# Weak-collision efficiency for exponential energy transfer

A GeH₄ molecule in germane gas gains and loses internal energy in collisions with other GeH₄ molecules. Suppose that it decomposes once its energy exceeds a threshold $E_0$. At low pressure, the rate is set by how often collisions lift a molecule over $E_0$. This guide derives the ratio $\beta$ of that rate to the rate for strong collisions. Cover the text below each **Predict** prompt until you have an answer.

## 1. Premises and conventions

Measure energy from the threshold, $y=E-E_0$, and follow one tagged molecule in a thermal bath at temperature $T$.

1. **Collisions.** The tagged molecule collides at a frequency $Z$ that does not depend on $y$. Its partners are drawn from the thermal bath.
2. **Low-pressure limit.** A molecule that reaches $y>0$ decomposes before its next collision. Collisions therefore start from $y<0$.
3. **Density of states.** It is constant over the energies that enter the integrals, and the model continues it to $y\to-\infty$. The equilibrium population per unit energy is then
$$f(y)=A\,e^{-y/k_BT}.$$
4. **Reservoir.** Deep below threshold the population $n(y)$ is thermal, so $n/f\to1$ as $y\to-\infty$. The reservoir supplies the molecules that react and fixes the same $A$ for weak and strong collisions.
5. **Exponential-down model.** The probability density for a collision to take the molecule from $y'$ down to $y<y'$ is
$$P(y|y')=\frac1N e^{-(y'-y)/a}.$$

Here $a$ is the mean step size among downward collisions:
$$\frac{\int_0^\infty s\,e^{-s/a}\,ds}{\int_0^\infty e^{-s/a}\,ds}=\frac{a^2}{a}=a .$$
It is not the mean energy change over all collisions.

## 2. The upward steps

**Predict:** the model specifies the downward steps. What fixes the upward ones?

Detailed balance does: at equilibrium, the traffic between any two energies is equal in both directions. For $y>y'$,
$$P(y|y')\,f(y')=P(y'|y)\,f(y).$$
Inserting the downward law on the right and dividing by $f(y')$ gives
$$P(y|y')=\frac1N e^{-(y-y')/a}\,e^{-(y-y')/k_BT}=\frac1N e^{-(y-y')/b},$$
with
$$\frac1b=\frac1a+\frac1{k_BT},\qquad b=\frac{a\,k_BT}{a+k_BT}.$$

Upward steps are also exponential, with the shorter mean $b<a$. The probabilities of all steps must sum to one, so
$$N=\int_0^\infty e^{-s/a}\,ds+\int_0^\infty e^{-s/b}\,ds=a+b .$$

## 3. The steady population below threshold

In the steady state, collisions remove molecules from energy $y$ at the rate $Zn(y)$ and bring them there from all energies below threshold. After division by $Z$, for $y<0$,
$$(a+b)\,n(y)=J(y)+D(y),$$
where
$$J(y)=\int_{-\infty}^{y}e^{-(y-y')/b}n(y')\,dy',\qquad D(y)=\int_{y}^{0}e^{-(y'-y)/a}n(y')\,dy'.$$
$J$ collects arrivals from below and $D$ arrivals from above.

**Predict:** how can this integral equation become a differential equation?

Differentiate the two integrals. Each derivative reproduces its own integral plus a boundary term:
$$J'=n-\frac Jb,\qquad D'=-n+\frac Da .$$
Adding them and substituting $J=(a+b)n-D$ gives
$$(a+b)n'=-\frac{(a+b)n}{b}+D\left(\frac1a+\frac1b\right).$$
Since $1/a+1/b=(a+b)/(ab)$, this rearranges to
$$D=ab\,n'+a\,n. \tag{1}$$

Now differentiate (1), and equate the result to $D'=-n+D/a$, which by (1) equals $b\,n'$:
$$ab\,n''+a\,n'=b\,n'.$$
Dividing by $ab$ and using $1/b-1/a=1/k_BT$,
$$n''+\frac{n'}{k_BT}=0,\qquad n(y)=C\,e^{-y/k_BT}+G .$$

**Predict:** which two conditions determine $C$ and $G$?

The reservoir condition $n/f\to1$ gives $C=A$. The second condition comes from the threshold: no molecule arrives from above $y=0$, so $D(0)=0$. Equation (1) then requires $b\,n'(0)+n(0)=0$, or
$$-\frac{bA}{k_BT}+A+G=0 .$$
Because $b/k_BT=a/(a+k_BT)$,
$$G=-A\,\frac{k_BT}{a+k_BT}.$$
The population is therefore
$$n(y)=A\left[e^{-y/k_BT}-\frac{k_BT}{a+k_BT}\right],\qquad y<0. \tag{2}$$

Differentiation could have admitted false solutions, so put (2) back into the integrals. With $g=k_BT/(a+k_BT)=b/a$,
$$J=A\left[a\,e^{-y/k_BT}-gb\right],$$
$$D=A\left[b\,e^{-y/k_BT}-ga+(ga-b)e^{y/a}\right]=A\left[b\,e^{-y/k_BT}-ga\right].$$
Their sum is $(a+b)n$, as required.

Just below threshold, the population relative to equilibrium is
$$\frac{n(0)}{f(0)}=1-\frac{k_BT}{a+k_BT}=\frac{a}{a+k_BT}. \tag{3}$$
The loss of reacting molecules has depleted the states from which activation starts.

## 4. The rate over the threshold

The rate per molecule, $w$, counts collisions that start at $y'<0$ and end at $y>0$:
$$w=\frac{Z}{a+b}\int_0^\infty dy\int_{-\infty}^0 e^{-(y-y')/b}\,n(y')\,dy' .$$

**Predict:** can you evaluate the inner integral without inserting (2)?

Yes. The exponential factorises, and the inner integral is $e^{-y/b}J(0)$. Since $D(0)=0$, the steady-state equation gives $J(0)=(a+b)\,n(0)$. Hence
$$w=Z\,n(0)\int_0^\infty e^{-y/b}\,dy=Z\,b\,n(0).$$
Substituting $b$ and (3),
$$w=Z\left(k_BT\,\frac{a}{a+k_BT}\right)\left(A\,\frac{a}{a+k_BT}\right)=ZA\,k_BT\left(\frac{a}{a+k_BT}\right)^2 .$$

## 5. Comparison with strong collisions

A strong collision leaves the molecule with the equilibrium energy distribution, whatever its energy was before. The rate is then the collision frequency times the equilibrium share above threshold:
$$w_{\rm sc}=Z\int_0^\infty A\,e^{-y/k_BT}\,dy=ZA\,k_BT .$$
Dividing gives the weak-collision efficiency:
$$\boxed{\beta=\frac{w}{w_{\rm sc}}=\left(\frac{a}{a+k_BT}\right)^2}$$

**Predict:** why is the factor squared?

One factor is the depletion $n(0)/f(0)$. The other is $b/k_BT$, the ratio of the mean upward step to the thermal energy. In this model the two are equal.

The limits follow directly. For $a/k_BT\to\infty$, $\beta\to1$. For $a/k_BT\to0$, $\beta$ approaches $(a/k_BT)^2$.

How does the efficiency pass from one limit to the other as the mean down-step grows? The plot shows $\beta$ against $a/k_BT$, the only parameter it depends on, together with the smaller of the two limiting expressions, $(a/k_BT)^2$ and 1. These meet at $a=k_BT$, where $\beta$ is only 1/4, and the full result bends gradually from one to the other, staying below both.

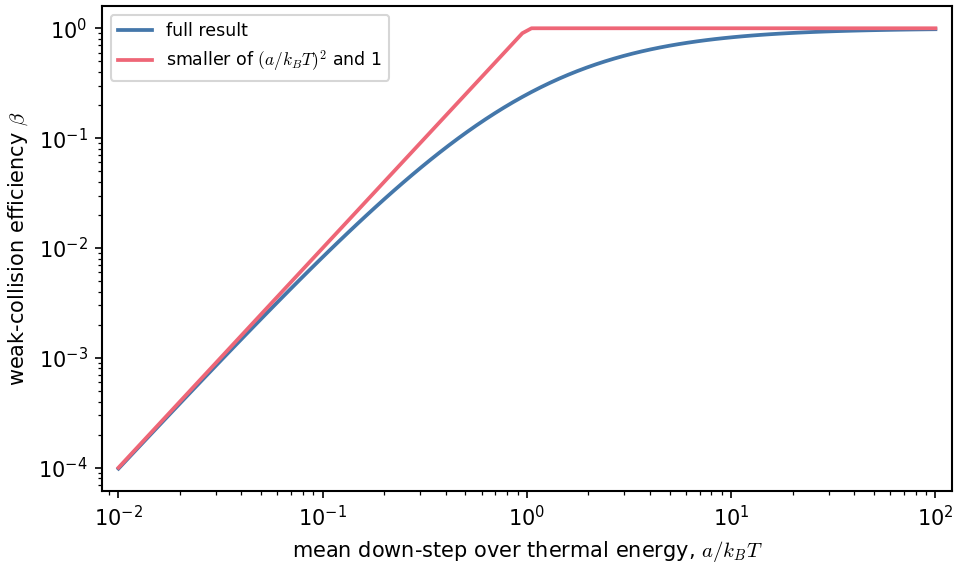

## 6. A check through the energy current

Consider the net upward current through an energy $y$ in the limit $y\to-\infty$. Continued to all energies, the thermal part of (2) would carry no net current, by detailed balance. Since (2) ends at the threshold, the downward traffic from $y'>0$ is absent, but this traffic is proportional to $e^{y/a}$ and vanishes in the limit. The thermal part then carries no net current, and the constant part $G$ carries a current equal to $ZG$ times the mean energy change over all collisions,
$$\langle\Delta E\rangle=\frac{b^2-a^2}{a+b}=b-a=-\frac{a^2}{a+k_BT}.$$
Both $G$ and $\langle\Delta E\rangle$ are negative, so the current runs upward:
$$ZG\langle\Delta E\rangle=ZA\,\frac{k_BT}{a+k_BT}\,\frac{a^2}{a+k_BT}=w .$$
Deep below threshold, the supply from the reservoir thus matches the loss over the threshold.

## 7. Illustration: GeH₄ colliding with GeH₄

Take $T=$ 700 K and an assumed mean down-step $a=$ 75 meV.

**Predict:** will $\beta$ lie above or below one half?

The thermal energy is $k_BT=$ 60.3 meV. The ratio $a/(a+k_BT)$ is 0.554, which is also the relative population just below threshold. Squaring it gives
$$\beta=0.307.$$
The efficiency is below one half, although the ratio itself is above one half. The mean energy change over all collisions is −41.6 meV. These values belong to the model with the assumed $a$; they are not measured properties of germane.